# The Seltzer moment expansion of the field shift

**Lecturer.** One electron of mass $m$ and charge $-e$ obeys the Dirac equation in the electrostatic field of an infinitely heavy, spherical nucleus of charge $Ze$. We use SI units and write $\xi=Z\alpha<1$ and $\gamma=\sqrt{1-\xi^2}$, where $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. The electron is in an $ns_{1/2}$ state, so its probability density $\rho_e(r)$ is spherical. Both $\rho_e$ and the nuclear charge distribution $\rho_N$ are normalised to one, and the nuclear moments are

$$\langle r^{j}\rangle=\int r^{j}\rho_N(r)\,d^3r .$$

The symbol $\delta$ means the value for an isotope minus the value for a reference isotope. The change $\delta E$ of a level caused by $\delta\rho_N$ is its field shift, which we calculate to first order in $\delta\rho_N$.

## Problem 1: The shift as an integral over the nucleus

**Lecturer.** Express $\delta E$ as an integral over the nuclear charge, and find the differential equation obeyed by its weight function.

*Solution.*

**Student.** The potential energy of the electron is

$$V(r)=-\xi\hbar c\int\frac{\rho_N(r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,$$

and first-order perturbation theory gives $\delta E=\int\rho_e\,\delta V\,d^3r$. But that leaves open which $\rho_e$ to insert. Why not the density for a point nucleus?

**Lecturer.** Because $\delta V$ is measured from the potential of the reference isotope. The unperturbed state is therefore the one bound to the reference nucleus, with its finite size. Insert $\delta V$ and exchange the two integrations:

$$\delta E=\int\Phi(r)\,\delta\rho_N(r)\,d^3r,\qquad \Phi(r)=-\xi\hbar c\int\frac{\rho_e(r')}{|\mathbf r-\mathbf r'|}\,d^3r' . \tag{1}$$

The weight function is a Coulomb integral, so it obeys Poisson's equation,

$$\nabla^2\Phi=4\pi\xi\hbar c\,\rho_e . \tag{2}$$

**Student.** Then $\Phi$ collects contributions from the entire electron cloud. I do not see how the density inside the nucleus can suffice.

**Lecturer.** By the shell theorem, electron charge lying outside both nuclei adds a constant to $\Phi$ within them. The two isotopes have the same charge, so $\int\delta\rho_N\,d^3r=0$, and that constant drops out of (1).

## Problem 2: The moment series

**Lecturer.** Suppose that

$$\rho_e(r)=\rho_0\left(1+a_2r^2+a_4r^4+\dots\right) \tag{3}$$

converges uniformly in a ball that contains both nuclear charge distributions. Express $\delta E$ through the changes of the nuclear moments.

*Solution.*

**Student.** Since $\nabla^2r^{j+2}=(j+2)(j+3)r^j$, equation (2) is solved term by term by

$$\Phi(r)=\Phi(0)+4\pi\xi\hbar c\,\rho_0\left(\frac{r^2}{6}+\frac{a_2r^4}{20}+\frac{a_4r^6}{42}+\dots\right).$$

But I could add any solution of Laplace's equation.

**Lecturer.** The spherical solutions are combinations of a constant and $1/r$. The constant is already in $\Phi(0)$, and $1/r$ would require a point charge at the origin, which (3) does not contain. Put your series into (1) and take out the coefficient of the first term:

$$\delta E=F\lambda,\qquad F=\frac{2\pi}{3}\,\xi\hbar c\,\rho_0=\frac{Ze^2\rho_0}{6\varepsilon_0}, \tag{4}$$

$$\boxed{\lambda=\delta\langle r^2\rangle+\frac{3}{10}\,a_2\,\delta\langle r^4\rangle+\frac17\,a_4\,\delta\langle r^6\rangle+\dots} \tag{5}$$

We call $F$ the field-shift factor and $\lambda$ the Seltzer moment. Since $F>0$, a positive $\lambda$ raises the level and weakens the binding.

**Student.** The density contains $a_2$ with weight one, so the factor $3/10$ looks wrong to me.

**Lecturer.** The nuclear charge couples to the potential of the electron, and the two integrations from density to potential divide the term $r^{2k}$ by $(2k+2)(2k+3)$. Relative to the first term this gives $6/20$ and $6/42$. If we define the Seltzer coefficients by $\delta E=\sum_{k\ge1}C_k\,\delta\langle r^{2k}\rangle$ and set $a_0=1$, the general result is

$$C_1=F,\qquad \frac{C_{k+1}}{C_1}=\frac{3\,a_{2k}}{(k+1)(2k+3)} . \tag{6}$$

## Problem 3: The density inside a uniform sphere

**Student.** You assumed even powers in (3). The Schrödinger ground state of a point nucleus is an exponential in $r$, and it has a linear term.

**Lecturer.** Then derive (3). Take the reference nucleus to be a uniformly charged sphere of radius $R$, put $x=r/R$, and find $a_2$ and $a_4$. The potential energy is

$$V=-\frac{\xi\hbar c}{2R}\,(3-x^2)\quad(x\le1),\qquad V=-\frac{\xi\hbar c}{Rx}\quad(x\ge1). \tag{7}$$

For an $s_{1/2}$ state of energy $E=mc^2-B$, the large and small radial components $g$ and $f$ obey

$$\hbar c\,\frac{dg}{dr}=(E-V+mc^2)f,\qquad \hbar c\left(\frac{df}{dr}+\frac{2f}{r}\right)=-(E-V-mc^2)g ,$$

and the density is $\rho_e=(g^2+f^2)/(4\pi)$.

*Solution.*

**Student.** I introduce the dimensionless quantities

$$\eta=\frac{mcR}{\hbar},\qquad b=\frac{BR}{\hbar c},\qquad u=\frac{3\xi}{2}-b,\qquad v=u+2\eta .$$

With a prime for $d/dx$, the equations inside the nucleus become

$$g'=\left(v-\tfrac12\xi x^2\right)f,\qquad f'+\frac{2f}{x}=-\left(u-\tfrac12\xi x^2\right)g . \tag{8}$$

Regularity at the origin requires $f(0)=0$. The second equation then generates odd powers in $f$ from even powers in $g$, and the first generates even powers in $g$ from odd powers in $f$. So $g^2+f^2$ is even, and my linear term does not arise.

**Lecturer.** Write accordingly $g=g(0)\sum_k p_kx^{2k}$ and $f=g(0)\sum_k q_kx^{2k+1}$, with $p_0=1$ and $p_{-1}=q_{-1}=0$. Comparing powers in (8) gives

$$(2k+3)\,q_k=-u\,p_k+\tfrac12\xi\,p_{k-1},\qquad (2k+2)\,p_{k+1}=v\,q_k-\tfrac12\xi\,q_{k-1}. \tag{9}$$

The linear system (8) has no finite singular point besides $x=0$, so by Frobenius theory these series converge for every $x$. They describe the electron for $x\le1$, where (8) applies.

**Student.** The first steps of the recurrence are

$$q_0=-\frac u3,\qquad p_1=-\frac{uv}{6},\qquad q_1=\frac{u^2v}{30}+\frac{\xi}{10},\qquad p_2=\frac{u^2v^2}{120}+\frac{\xi v}{40}+\frac{\xi u}{24}.$$

Squaring and adding the two series, I find $\rho_0=g(0)^2/(4\pi)$ and

$$a_2R^2=2p_1+q_0^2=-\frac{uv}{3}+\frac{u^2}{9}=-\frac29\,u\,(u+3\eta), \tag{10}$$

$$a_4R^4=p_1^2+2p_2+2q_0q_1=\frac{2u^2v^2-u^3v}{45}+\frac{\xi\,(u+3v)}{60}. \tag{11}$$

## Problem 4: The leading order and the dependence on $n$

**Lecturer.** Find $C_2/C_1$ and $C_3/C_1$ to leading order, and bound the dependence of $C_2/C_1$ on $n$. In $b$, use the Dirac binding energies of a point nucleus,

$$B_n=mc^2\left[1-\left(1+\frac{\xi^2}{(n-1+\gamma)^2}\right)^{-1/2}\right]. \tag{12}$$

*Solution.*

**Student.** Leading order in what? For $n\to\infty$ we have $b=0$, and (10) gives

$$a_2R^2=-\frac{\xi^2}{2}-\xi\eta . \tag{13}$$

The Schrödinger equation amounts to replacing $v-\tfrac12\xi x^2$ by $2\eta$ in (8) and dropping $f^2$ from the density. It gives $a_2R^2=-\xi\eta$, which has the lower power of $\xi$. I would call that the leading term.

**Lecturer.** Your term dominates when $\xi\ll\eta$. The depth of the well (7) at the centre is $3\xi/(2\eta)$ times $mc^2$, so that is the case of a well shallow compared with the rest energy. We adopt the opposite premise, $\eta\ll\xi$. Equation (12) gives $b<\eta$, so $b$ is then small compared with $\xi$ as well. "Leading order" will mean setting $\eta=b=0$ in (8) while keeping all powers of $\xi$.

**Student.** Then $u=v=3\xi/2$, and (10) and (11) reduce to

$$a_2=-\frac{\xi^2}{2R^2},\qquad a_4=\frac{1}{R^4}\left(\frac{\xi^2}{10}+\frac{9\xi^4}{80}\right).$$

With (6) I obtain

$$\boxed{\frac{C_2}{C_1}=-\frac{3}{20}\left(\frac{Z\alpha}{R}\right)^2},\qquad \frac{C_3}{C_1}=\frac{(Z\alpha)^2}{70R^4}\left[1+\frac98(Z\alpha)^2\right]. \tag{14}$$

There is no $n$ here, but we removed it by hand when we dropped $b$.

**Lecturer.** Restore it, then. The quantum number enters the interior solution through $\rho_0$, which cancels in the ratios, and through $b$. The largest binding energy in (12) is $B_1=mc^2(1-\gamma)$, so $0<b\le\eta(1-\gamma)=\eta\xi^2/(1+\gamma)$. From (10),

$$1-\frac{a_2(b)}{a_2(0)}=\frac{b\,(3\xi+3\eta-b)}{\frac32\xi\left(\frac32\xi+3\eta\right)}<\frac{4b}{3\xi}\le\frac{4\,\xi\eta}{3(1+\gamma)} . \tag{15}$$

The first inequality uses $3\xi+3\eta-b<2\left(\tfrac32\xi+3\eta\right)$. Thus the relative spread of $C_2/C_1$ over all $n$ is at most of order $\xi\eta$.

At leading order every $a_{2k}$ is independent of $n$, so all $s$ levels share one $\lambda$. The frequency $\nu$ of a transition between two of them then shifts according to

$$h\,\delta\nu=(F_{\rm upper}-F_{\rm lower})\,\lambda .$$

## Problem 5: Summing the series for a change of radius

**Lecturer.** Let both isotopes be uniform spheres. Find $K=\lambda/\delta\langle r^2\rangle$ in the limit $\delta R\to0$.

*Solution.*

**Student.** Integration over the sphere, followed by differentiation with respect to $R$, gives

$$\langle r^{2k}\rangle=\frac{3R^{2k}}{2k+3},\qquad \frac{\delta\langle r^{2k+2}\rangle}{\delta\langle r^2\rangle}=\frac{5(k+1)}{2k+5}\,R^{2k}. \tag{16}$$

Combining this with (6), I get

$$K=\sum_{k\ge0}\frac{15\,a_{2k}R^{2k}}{(2k+3)(2k+5)}=1+\frac37\,a_2R^2+\frac5{21}\,a_4R^4+\dots \tag{17}$$

But $a_4R^4$ begins with $\xi^2$, just as $a_2R^2$ does. Counting powers of $Z\alpha$ gives me no reason to stop after three terms.

**Lecturer.** So we sum the series and compare. The integral of $x^{2k+2}(1-x^2)$ from 0 to 1 is $2/[(2k+3)(2k+5)]$, which turns (17) into

$$K=\frac{15}{2}\int_0^1\frac{\rho_e}{\rho_0}\,x^2(1-x^2)\,dx .$$

At leading order both brackets in (8) equal $w=\tfrac12\xi(3-x^2)$. With $D=g^2+f^2$, those equations imply $D'=-4f^2/x$ and $(x^2gf)'=x^2w\,(f^2-g^2)$. Hence

$$\left(x^3wD+2x^2gf\right)'=x^2(w+xw')\,D=\tfrac32\,\xi\,x^2(1-x^2)\,D .$$

The integrand is a total derivative, and $w=\xi$ at the surface, so

$$K=\frac{5}{g(0)^2}\left[g(1)^2+f(1)^2+\frac{2}{\xi}\,g(1)f(1)\right]. \tag{18}$$

Here the arguments are values of $x$. Moreover $D$ decreases outward and the weight $\tfrac{15}{2}x^2(1-x^2)$ integrates to one, so $0<K<1$ at this order.

Summing (17) into the closed form (18) lets us test the truncation: the figure shows $K$ at leading order, where it depends on $Z$ alone, with $g(1)$ and $f(1)$ taken from the recurrence (9) up to $k=5$. The sum falls further below one as $Z$ grows, and for tin, $Z$ = 50, it is 0.975. Two terms of (17) overestimate this reduction, while three terms stay close to the closed form over the whole range shown.

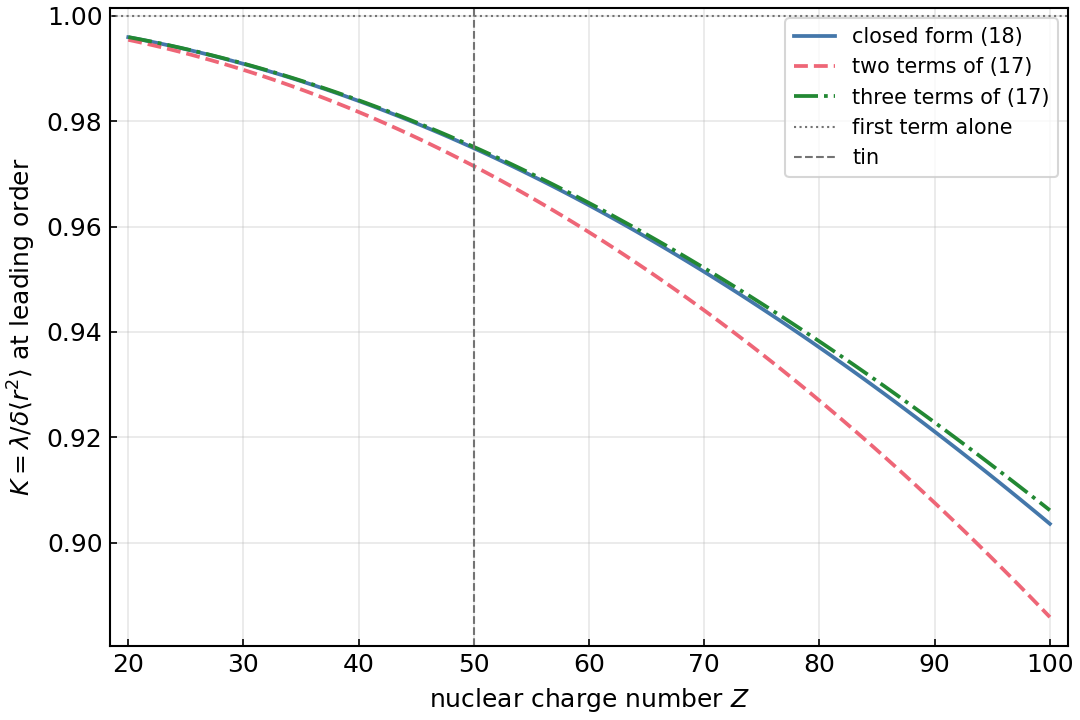

**Student.** If $\lambda$ is just $K\,\delta\langle r^2\rangle$, the higher moments carry no separate information.

**Lecturer.** That proportionality rests on the premise that a single parameter, the radius, changes. Take instead $\delta\rho_N\propto15-70x^2+63x^4$ inside the sphere. The integrals of this polynomial from 0 to 1 with the weights $x^2$, $x^4$ and $x^6$ are $0$, $0$ and $64/693$. The charge and $\langle r^2\rangle$ stay fixed while $\langle r^4\rangle$ changes, and (5) then begins with its second term.

## Problem 6: The factor $F$ for the ground state

**Lecturer.** Find $\rho_0$ for the $1s$ state to leading order. Use the normalised Dirac ground-state density of a point nucleus,

$$\rho_{\rm pt}(r)=\frac{(2Z/a_B)^3}{4\pi\,\Gamma(2\gamma+1)}\left(\frac{2Zr}{a_B}\right)^{2\gamma-2}e^{-2Zr/a_B},\qquad a_B=\frac{\hbar}{mc\alpha}.$$

*Solution.*

**Student.** That density diverges at the origin because $\gamma<1$. It cannot give me $\rho_0$.

**Lecturer.** It fixes the normalisation outside the nucleus, and we carry that inward. For $1\le x\ll\xi/\eta$ the Coulomb energy dominates the rest energy, and the radial equations are $g'=\xi f/x$ and $f'+2f/x=-\xi g/x$. Trying powers of $x$ gives

$$\frac{g}{g(0)}=Mx^{\gamma-1}+Nx^{-\gamma-1},\qquad \frac{\xi f}{g(0)}=(\gamma-1)Mx^{\gamma-1}-(\gamma+1)Nx^{-\gamma-1}.$$

Both components are continuous at $x=1$. Eliminating $N$ there, we obtain

$$M=\frac{(1+\gamma)\,g(1)+\xi f(1)}{2\gamma\,g(0)}, \tag{19}$$

with $g(1)$ and $f(1)$ from the interior series at leading order.

**Student.** The $N$ term falls off as $x^{-2\gamma}$ relative to the $M$ term. I take as a further premise that $(\xi/\eta)^{2\gamma}\gg1$, so that there is a range with both $x^{2\gamma}\gg1$ and $x\ll\xi/\eta$. In that range the density is

$$\rho_e=\rho_0M^2\left[1+\frac{(1-\gamma)^2}{\xi^2}\right]x^{2\gamma-2}=\frac{2\rho_0M^2}{1+\gamma}\,x^{2\gamma-2}.$$

In the same range $2Zr/a_B=2\xi\eta x$ is small, so $\rho_{\rm pt}$ follows the same power law. Equating the coefficients gives

$$\rho_0=\frac{(1+\gamma)\,(2Z/a_B)^3\,(2\xi\eta)^{2\gamma-2}}{8\pi\,\Gamma(2\gamma+1)\,M^2}. \tag{20}$$

Now $F$ varies as $R^{2\gamma-2}$, so it depends on the isotope. Doesn't that spoil the factorisation (4)?

**Lecturer.** In (4), $F$ belongs to the reference isotope. Taking the other isotope as reference changes $F$ by the fraction $(2\gamma-2)\,\delta R/R$. Since $\lambda$ is itself of first order in $\delta R$, the effect on $\delta E$ is of second order.

## Problem 7: The tin chain

**Lecturer.** Take one-electron tin ions, with $Z$ = 50 and even mass numbers $A$ from 112 to 124. Model each nucleus as a uniform sphere of radius $r_0A^{1/3}$, with an assumed $r_0$ = 1.2 fm. All the numbers that follow belong to this model. Using $A$ = 124 as the reference, find the Seltzer ratios, the moments $\lambda$ and the $1s$ field shifts.

*Solution.*

**Student.** Why the heaviest isotope? A reference in the middle of the chain would keep $|\delta R|$ smaller.

**Lecturer.** Problem 2 requires the series (3) to describe the density throughout both nuclei, and Problem 3 supplies it for $r\le R$. With the largest sphere as reference, every other nucleus lies within that range.

**Student.** The reference radius is then $R$ = 5.98 fm. The parameters are $\xi$ = 0.3649, $\gamma$ = 0.9311 and $\eta$ = 0.0155, so $\eta/\xi$ = 0.0425 and $(\eta/\xi)^{2\gamma}$ = 0.0028. I evaluate the leading order from (14), and the individual levels from (6) with (10), (11) and (12).

| Case | $C_2/C_1$ (fm⁻²) | $C_3/C_1$ (fm⁻⁴) |
|---|---|---|
| leading order | −5.577 × 10⁻⁴ | 1.705 × 10⁻⁶ |
| $n=1$ | −6.028 × 10⁻⁴ | 1.803 × 10⁻⁶ |
| $n=2$ | −6.045 × 10⁻⁴ | 1.806 × 10⁻⁶ |
| $n\to\infty$ | −6.050 × 10⁻⁴ | 1.808 × 10⁻⁶ |

The values of $C_2/C_1$ for the levels agree with one another more closely than with the leading order. Is that consistent?

**Lecturer.** Two different parameters control those differences. By (13), the rest-mass term increases $|C_2/C_1|$ by the fraction $2\eta/\xi$, here 8.49 %, at $n\to\infty$. The spread between $n=1$ and $n\to\infty$ is 0.375 %, below the bound of 0.390 % from (15).

Now test the truncation, keeping $p_k$ and $q_k$ up to $k=5$ wherever the functions $g$ and $f$ are needed.

**Student.** At leading order, three terms of (17) give $K$ = 0.97512, and the closed form (18) gives 0.97487. The omitted moments thus contribute −2.5 × 10⁻⁴ to $K$.

The same interior series gives $M$ = 0.9704 in (19). Equations (20) and (4) then yield $\rho_0$ = 5.8 × 10⁻¹⁰ fm⁻³ and $F$ = 87 meV/fm² at leading order.

For the chain I take finite differences of the moments $3R^{2k}/(2k+3)$, with each isotope's own radius, and use the $n=1$ ratios in the three terms of (5).

| $A$ | $\delta\langle r^2\rangle$ (fm²) | $\frac{C_2}{C_1}\delta\langle r^4\rangle$ (fm²) | $\frac{C_3}{C_1}\delta\langle r^6\rangle$ (fm²) | $\lambda$ (fm²) | $\delta E_{1s}$ (eV) |
|---|---|---|---|---|---|
| 112 | -1.4095 | 0.0420 | -0.0051 | -1.3725 | −0.12 |
| 114 | -1.1712 | 0.0351 | -0.0043 | -1.1403 | −0.099 |
| 116 | -0.9343 | 0.0282 | -0.0034 | -0.9096 | −0.079 |
| 118 | -0.6988 | 0.0212 | -0.0026 | -0.6802 | −0.059 |
| 120 | -0.4646 | 0.0142 | -0.0018 | -0.4521 | −0.039 |
| 122 | -0.2316 | 0.0071 | -0.0009 | -0.2254 | −0.020 |

My truncation test was for $\delta R\to0$ and $\eta=0$, though, and the values of $\lambda$ in this table assume neither.

**Lecturer.** Then bypass the moments and integrate $\rho_e\,\delta V$ directly, with the potentials (7) of the two spheres and the $n=1$ series from (9). For $A$ = 112 this gives $\delta E/F$ = -1.3722 fm², against -1.3725 fm² from three moments.

The shifts are negative, so in this model the lighter isotopes bind the electron more tightly. The $\delta\langle r^4\rangle$ term opposes the $\delta\langle r^2\rangle$ term, and the $\delta\langle r^6\rangle$ term restores part of it. The ratio $\lambda/\delta\langle r^2\rangle$ is 0.9738 for $A$ = 112 and 0.9731 for $A$ = 122. For one Dirac electron bound to these uniform spheres, and to first order in $\delta\rho_N$, reading $\delta E/F$ as $\delta\langle r^2\rangle$ would therefore underestimate the magnitude of the change in mean-square radius by 2.6 % and 2.7 %, respectively.